## Model and conventions

$N$ identical NMOS fingers are connected in parallel between a pad and ground. Voltages refer to the grounded sources, and all currents are per finger unless called total. Each finger has its own ballast resistance $R_b\ge 0$ in series with its drain. The model rests on these premises:

- An untriggered finger carries no current, channel current included. It triggers when the voltage across the finger and its ballast reaches $V_{t1}$.
- A triggered finger stays on and obeys $V=V_h+(R_{on}+R_b)\,i$. Here $V_h<V_{t1}$ is the voltage of this line extrapolated to $i=0$, and $R_{on}$ excludes the ballast.
- A finger survives currents up to and including $I_{t2}$ and fails above it.
- Fingers trigger one at a time. The pad voltage falls when the first one triggers. Between trigger events the total current $I$ rises continuously.

The abbreviation $R=R_{on}+R_b$ is used throughout.

## Problem 1: One finger on

One finger has triggered. Which ballast lets a neighbour trigger before the first finger fails?

**Solution.** The neighbour carries no current, so its ballast drops no voltage and it sees the full pad voltage $V=V_h+RI$. The highest pad voltage that the conducting finger survives is $V_h+RI_{t2}$. The neighbour triggers in time if and only if this voltage reaches $V_{t1}$:

$$V_h+(R_{on}+R_b)I_{t2}\ge V_{t1}
\quad\Longleftrightarrow\quad
R_b\ge\frac{V_{t1}-V_h}{I_{t2}}-R_{on}.$$

Since $R_b$ cannot be negative, the minimum ballast is

$$R_{b,\min}=\max\!\left(0,\ \frac{V_{t1}-V_h}{I_{t2}}-R_{on}\right).$$

As long as this minimum stays positive, lowering $V_{t1}$ by $\Delta V$ lowers it by $\Delta V/I_{t2}$.

## Problem 2: From the second finger to the last

Now $k$ fingers are on, with $1\le k<N$. Does the next finger need more ballast? What total current does the array survive?

**Solution.** All conducting fingers share the same $V$, so each carries $(V-V_h)/R$. These equal currents add up to $I$, which gives

$$V=V_h+\frac{RI}{k}.$$

The next finger triggers at the total current

$$I_k=k\,\frac{V_{t1}-V_h}{R}.$$

Each conducting finger then carries $I_k/k=(V_{t1}-V_h)/R$, which does not depend on $k$. The requirement $I_k/k\le I_{t2}$ is therefore the condition of Problem 1 at every stage.

At the trigger event the total current $I_k$ is redistributed over $k+1$ fingers, and the pad voltage falls to

$$V=V_h+\frac{k}{k+1}\,(V_{t1}-V_h).$$

It must climb back to $V_{t1}$ before another finger triggers.

If $R_b\ge R_{b,\min}$, all fingers turn on and the array survives a total current of $NI_{t2}$. If $R_b<R_{b,\min}$, the first finger reaches $I_{t2}$ while $V<V_{t1}$. No neighbour helps, and the array survives a total current of $I_{t2}$.

## Problem 3: Why the ballast must belong to the finger

A resistance $R_s$ is inserted between the pad and the node where all the ballast resistors meet. Does it reduce the required $R_b$?

**Solution.** With one finger on, the pad voltage is $V_h+(R+R_s)I$. The drop $R_sI$ occurs before the common node, so the neighbour sees

$$V_{\text{node}}=V_h+(R+R_s)I-R_sI=V_h+RI.$$

The shared resistance cancels, and the condition on $R_b$ is unchanged. In what follows $R_s=0$.

## Problem 4: The gate bias during the pulse

The gates form one node. A capacitance $C_c$ couples it to the pad, while a capacitance $C_g$ and a resistor $R_g$ connect it to ground. Pad and gate start at zero voltage at $t=0$. Find bounds on the gate bias $V_g(t)$ at an instant when the pad voltage is at least as high as at every earlier time.

**Solution.** Current balance at the gate node reads

$$C_c\frac{d(V-V_g)}{dt}=C_g\frac{dV_g}{dt}+\frac{V_g}{R_g}.$$

With $\kappa=C_c/(C_c+C_g)$ and $\tau=R_g(C_c+C_g)$ this becomes

$$\tau\frac{dV_g}{dt}+V_g=\kappa\tau\frac{dV}{dt}.$$

Solving with the integrating factor $e^{t/\tau}$ and integrating by parts gives

$$V_g(t)=\kappa\left[V(t)-\frac1\tau\int_0^t e^{-(t-s)/\tau}\,V(s)\,ds\right].$$

Since $V(s)\ge0$, the integral is not negative, and $V_g(t)\le\kappa V(t)$ at all times. At the instant in question $V(s)\le V(t)$ also holds, so the integral term is at most $V(t)\,(1-e^{-t/\tau})$. Hence

$$\kappa V(t)\,e^{-t/\tau}\le V_g(t)\le\kappa V(t).$$

The lower bound covers a pad voltage that has collapsed at earlier trigger events and has since recovered.

## Problem 5: Ballast with a reduced trigger voltage

Let the gate bias lower the trigger voltage according to the model law

$$V_{t1}(V_g)=V_0-\beta V_g,\qquad 0\le V_g\le V_m,$$

with $\beta>0$ and $V_{t1}=V_0$ for negative $V_g$. The quantities $V_h$, $R_{on}$ and $I_{t2}$ are taken as independent of $V_g$. The total current rises until $t_m$. Which ballast is necessary, and which is sufficient?

**Solution.** Define two voltages, both assumed to lie above $V_h$ and to satisfy $\kappa V_a<\kappa V_b\le V_m$:

$$V_a=\frac{V_0}{1+\beta\kappa},\qquad
V_b=\frac{V_0}{1+\beta\kappa\,e^{-t_m/\tau}}.$$

*Necessary.* From $V_g\le\kappa V$ it follows that $V_{t1}(V_g)\ge V_0-\beta\kappa V$. For $V<V_a$ the right-hand side exceeds $V$, so no finger can trigger below $V_a$. The first finger must therefore survive until the pad reaches at least $V_a$:

$$R_b\ge R_a=\frac{V_a-V_h}{I_{t2}}-R_{on}.$$

*Sufficient.* Suppose a finger is still off when the pad reaches $V_b$ at some $t\le t_m$, having never exceeded $V_b$. Problem 4 gives $V_g\ge\kappa V_b\,e^{-t_m/\tau}$, so

$$V_{t1}(V_g)\le V_0-\beta\kappa\,e^{-t_m/\tau}\,V_b=V_b.$$

A finger triggers at this point at the latest, and the pad voltage falls. The same argument applies at each return to $V_b$. Up to $t_m$, the pad thus never exceeds $V_b$ while any finger is off. The conducting fingers are safe during this time if $V_h+RI_{t2}\ge V_b$:

$$R_b\ge R_b^{\ast}=\frac{V_b-V_h}{I_{t2}}-R_{on}.$$

If either right-hand side is negative, it is replaced by zero. For $t_m/\tau\to0$ the two bounds merge into the result of Problem 1 with $V_{t1}=V_a$.

## Problem 6: A gate-coupled NMOS array

A model array has the assumed parameters below. Find its ballast bounds. Then decide whether a ballast of 10 Ω per finger protects it in a pulse whose total current rises to 1.9 A at $t_m=$ 10 ns and does not exceed that value afterwards.

| Assumed parameter | Value |
|---|---|
| Number of fingers $N$ | 10 |
| Trigger voltage at zero gate bias $V_0$ | 9 V |
| Extrapolated holding voltage $V_h$ | 4.5 V |
| On-resistance $R_{on}$ per finger | 4 Ω |
| Failure current $I_{t2}$ per finger | 0.2 A |
| Trigger reduction $\beta$ | 1.5 |
| Upper end of the linear law $V_m$ | 2 V |
| Coupling capacitance $C_c$ | 0.1 pF |
| Remaining gate capacitance $C_g$ | 0.4 pF |
| Gate resistor $R_g$ | 10⁵ Ω |

**Solution.** The gate network has $\kappa=$ 0.200 and $\tau=$ 50 ns. The trigger voltages and the ballasts that follow from them are:

| Case | Trigger voltage (V) | Ballast (Ω) |
|---|---|---|
| Gates held at ground | 9 | 18.5 |
| Coupled gates, necessary | 6.92 | 8.12 |
| Coupled gates, sufficient | 7.23 | 9.63 |

The gate bias at $V_b$ is at most $\kappa V_b=$ 1.45 V, which lies within the linear law.

The proposed ballast exceeds the sufficient value, so no conducting finger fails while another is off. It remains to show that all fingers turn on. If at most $N-1$ fingers were on at $t_m$, the pad voltage would be at least

$$V_h+\frac{R\,I(t_m)}{N-1},$$

which equals 7.46 V. This exceeds $V_b$ and contradicts Problem 5. All fingers are therefore on by $t_m$. Each carries 0.190 A at the peak, below $I_{t2}$, and the pad stands at 7.16 V. The array survives the pulse.

With the gates held at ground, the same ballast would be too small. The first finger would reach $I_{t2}$ at a pad voltage of 7.30 V, below $V_0$, and would fail alone as the current rose further. In this model, gate coupling lowers the sufficient ballast by 8.87 Ω per finger, which equals $(V_0-V_b)/I_{t2}$.

How far gate coupling lowers the sufficient ballast depends on the time $t_m$ during which the current rises. The plot shows $R_b^{\ast}$ against $t_m$, with $\tau=$ 50 ns and the other array parameters held fixed: it lies close to $R_a$ for short rises and approaches the value for grounded gates for long ones. The proposed ballast of 10 Ω meets the sufficient bound up to $t_m=$ 12.7 ns; beyond that it lies between the two bounds, which then leave the outcome open.

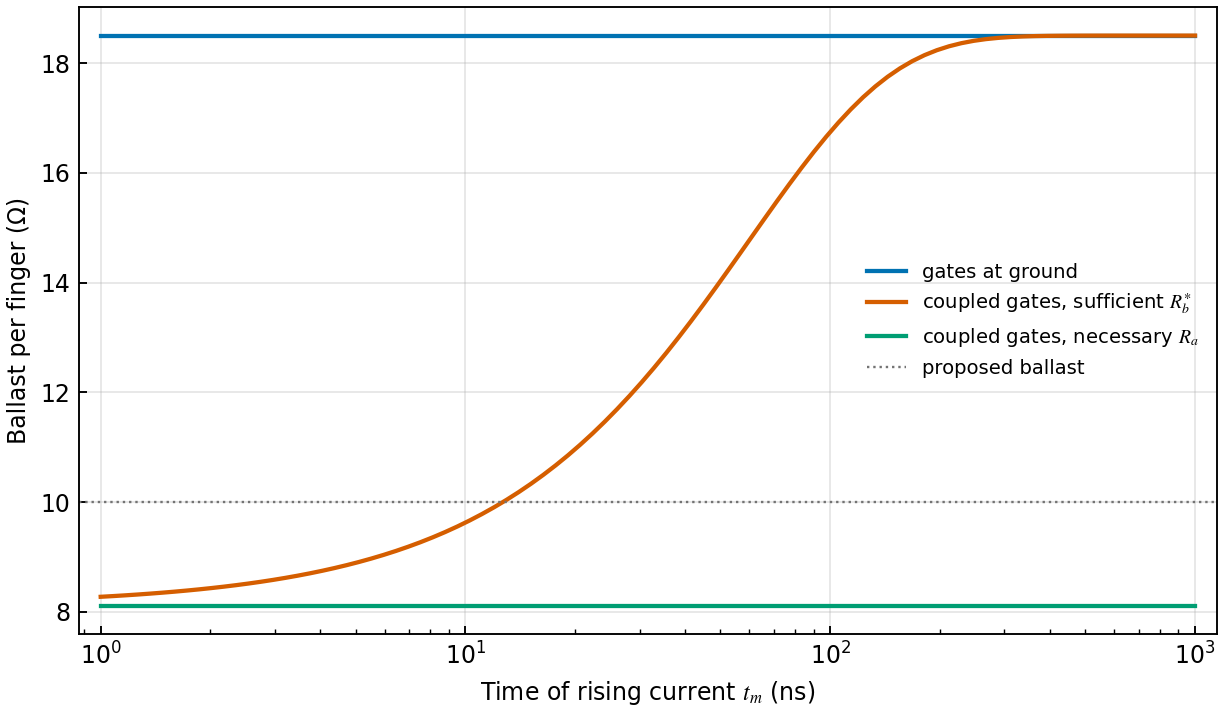

